Landau formula for the electrocaloric temperature change

Raising the electric field across a ferroelectric film changes its polarization and, if no heat can leave, its temperature. This guide derives that temperature change from a Landau free energy. At each "Predict", write down your answer before reading on.

1. Premises and conventions

The film is uniform, and its polarization P lies along the internal field E. The in-plane strain is fixed and the out-of-plane stress is zero, so no mechanical work is done. All energies, entropies and heat capacities are per unit reference volume. The field energy ε₀E²/2 is left out of the film's energy, so the electrical work done on the film is E dP. Temperatures are absolute.

The free energy density is

f(T,P) = f₀(T) + a(T − T₀)P²/2 + g(P),   (1)

with constants a > 0 and T₀. The function g(P) holds the higher powers of P and does not depend on temperature. The field is changed reversibly and without heat exchange. The states considered are stable at fixed field, which means ∂²f/∂P² > 0.

2. From free energy to entropy

For reversible changes the first law reads du = T ds + E dP. With f = u − Ts this becomes

df = −s dT + E dP.   (2)

Hence s = −(∂f/∂T) at fixed P, and E = (∂f/∂P) at fixed T.

Predict: which terms of (1) contribute to the entropy?

The term g(P) drops out, because it has no temperature dependence. The other two give

s(T,P) = s₀(T) − aP²/2, with s₀ = −df₀/dT.   (3)

Since a > 0, a larger polarization at the same temperature means a lower entropy.

The field follows from the other derivative:

E = a(T − T₀)P + g′(P).   (4)

3. The lattice heat capacity

Define C as the heat capacity at fixed polarization, C = T(∂s/∂T) at fixed P.

Predict: does C depend on P?

It does not. The polarization term in (3) contains no T, so

C = T ds₀/dT.   (5)

This is the volumetric lattice heat capacity of the model: the heat capacity of everything described by f₀(T).

4. The adiabatic condition

A reversible change without heat exchange keeps s constant. Setting the differential of (3) to zero and using (5) gives

(C/T) dT − aP dP = 0, or C dT = aTP dP.   (6)

Predict: does the film warm or cool when |P| grows?

It warms. Then P dP > 0, and a, T and C are positive, so dT > 0. The polarization part of the entropy falls, and the lattice part must rise by the same amount.

Let the change start at zero field in the state (Tᵢ, Pᵢ) and end at field E in the state (T_f, P_f). Take C as constant between the two temperatures. Dividing (6) by T and integrating gives

C ln(T_f/Tᵢ) = a(P_f² − Pᵢ²)/2.

With the abbreviation

x = a(P_f² − Pᵢ²)/(2C)   (7)

the final temperature is T_f = Tᵢ eˣ, and the temperature change is

ΔT = Tᵢ(eˣ − 1).   (8)

5. The small-change formula

Predict: what does (8) become when |x| is much smaller than 1?

The series eˣ − 1 = x + x²/2 + … gives, to first order in x,

ΔT ≈ aTᵢ[P(E)² − P(0)²]/(2C).   (9)

This is the Landau formula. Here P(0) = Pᵢ is the polarization before the field is applied, and P(E) = P_f is the polarization at the end of the adiabatic change, at temperature T_f. The first omitted term is x/2 relative to the one kept.

6. What if P(E) is taken at the starting temperature?

Suppose you know the polarization P* at field E and at the starting temperature Tᵢ, rather than P_f.

Predict: for a film that warms, is P* larger or smaller than P_f? Take both as positive.

Differentiate (4) with respect to T at fixed E:

0 = aP + κ(∂P/∂T)_E, with κ = a(T − T₀) + g″(P).

Here κ = ∂²f/∂P², which is positive by the stability premise. Therefore

(∂P/∂T)_E = −aP/κ < 0 for P > 0.   (10)

At fixed field the polarization falls on warming. Along a continuous stable branch, P* is thus larger than P_f, and putting P* into (9) gives a larger ΔT than P_f does.

The correction follows from the same slope. To first order in ΔT,

P_f² = P*² + 2P*(∂P/∂T)_E ΔT = P*² − 2aP*²ΔT/κ,

with κ evaluated at Tᵢ and P*. Insert this into (9) and collect the terms in ΔT:

ΔT(1 + a²TᵢP*²/(Cκ)) = aTᵢ(P*² − Pᵢ²)/(2C).

Multiplying by C and dividing by the new factor gives

ΔT ≈ aTᵢ(P*² − Pᵢ²)/(2C_E), with C_E = C + a²TᵢP*²/κ.   (11)

Predict: what is the physical meaning of C_E?

It is the heat capacity at constant field in the state (Tᵢ, P*). From (3), T(∂s/∂T)_E = C − aTP(∂P/∂T)_E, and (10) turns this into C + a²TP²/κ. The two pairings are therefore: the final polarization with the lattice heat capacity C, or the polarization at the starting temperature with the constant-field heat capacity C_E.

7. Numerical illustration

Take a model film of the kind of a Zr-rich lead zirconate titanate thin film, starting at Tᵢ = 500 K. The field is raised from zero to E = 0.02 V/nm. Choose g(P) = bP⁴/4 with these assumed parameters:

a = 4 × 10⁵ V m/(C K)
T₀ = 490 K
b = 3 × 10⁸ V m⁵/C³
C = 3 × 10⁶ J/(m³ K)

In the units of a and b, the letter C stands for the coulomb. The results below belong to this model, not to a measured material.

Predict: what is the polarization before the field is applied?

At E = 0, equation (4) reads P[a(Tᵢ − T₀) + bP²] = 0. Since Tᵢ > T₀ and b > 0, the bracket is positive, so Pᵢ = 0.

For the final state, put T_f = Tᵢ eˣ with x = aP_f²/(2C) into (4):

a[Tᵢ exp(aP_f²/(2C)) − T₀]P_f + bP_f³ = E.

The left side starts at zero and grows steadily with P_f, so there is one positive solution. It is

P_f = 0.389 C/m², with x = 0.0101.

The Landau formula (9) then gives

ΔT ≈ aTᵢP_f²/(2C) = 5.04 K,

while the exponential form (8) gives 5.07 K.

Now test the other pairing. At the starting temperature, (4) reads a(Tᵢ − T₀)P* + bP*³ = E, with the solution P* = 0.395 C/m². Used with the lattice heat capacity C, this polarization gives 5.19 K, which is above the 5.04 K from (9) with P_f, as section 6 predicts. Used with C_E = 3.09 × 10⁶ J/(m³ K), it gives 5.04 K.

Pairing P* with C overestimates the warming at every field shown, while the two consistent pairings nearly coincide and stay closer to the exponential form (8). The curves give the deviation of each small-change estimate from (8) as the final field E varies, with Tᵢ = 500 K and the other model parameters held fixed.

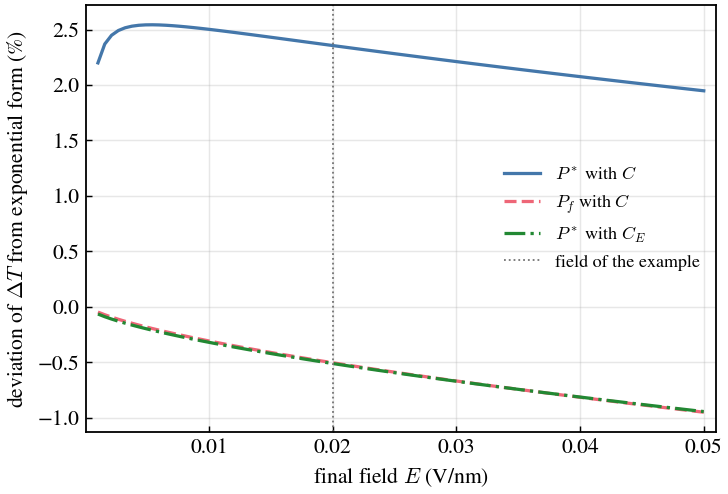

Predict: how can the first law check the final state?

With no heat exchange, the electrical work must equal the change of internal energy. From u = f + Ts, equations (1) and (3) give

u = f₀ + Ts₀ − aT₀P²/2 + g(P).

The temperature derivative of f₀ + Ts₀ is T ds₀/dT = C. Starting from Pᵢ = 0, the energy change is therefore

Δu = C(T_f − Tᵢ) − aT₀P_f²/2 + bP_f⁴/4.

The work is the integral of E dP from 0 to P_f, with E from (4) and T = Tᵢ exp(aP²/(2C)) along the path. The integral gives 2.10 J/cm³, and the expression for Δu gives 2.10 J/cm³. The energy balance closes, and the model film warms by 5.07 K.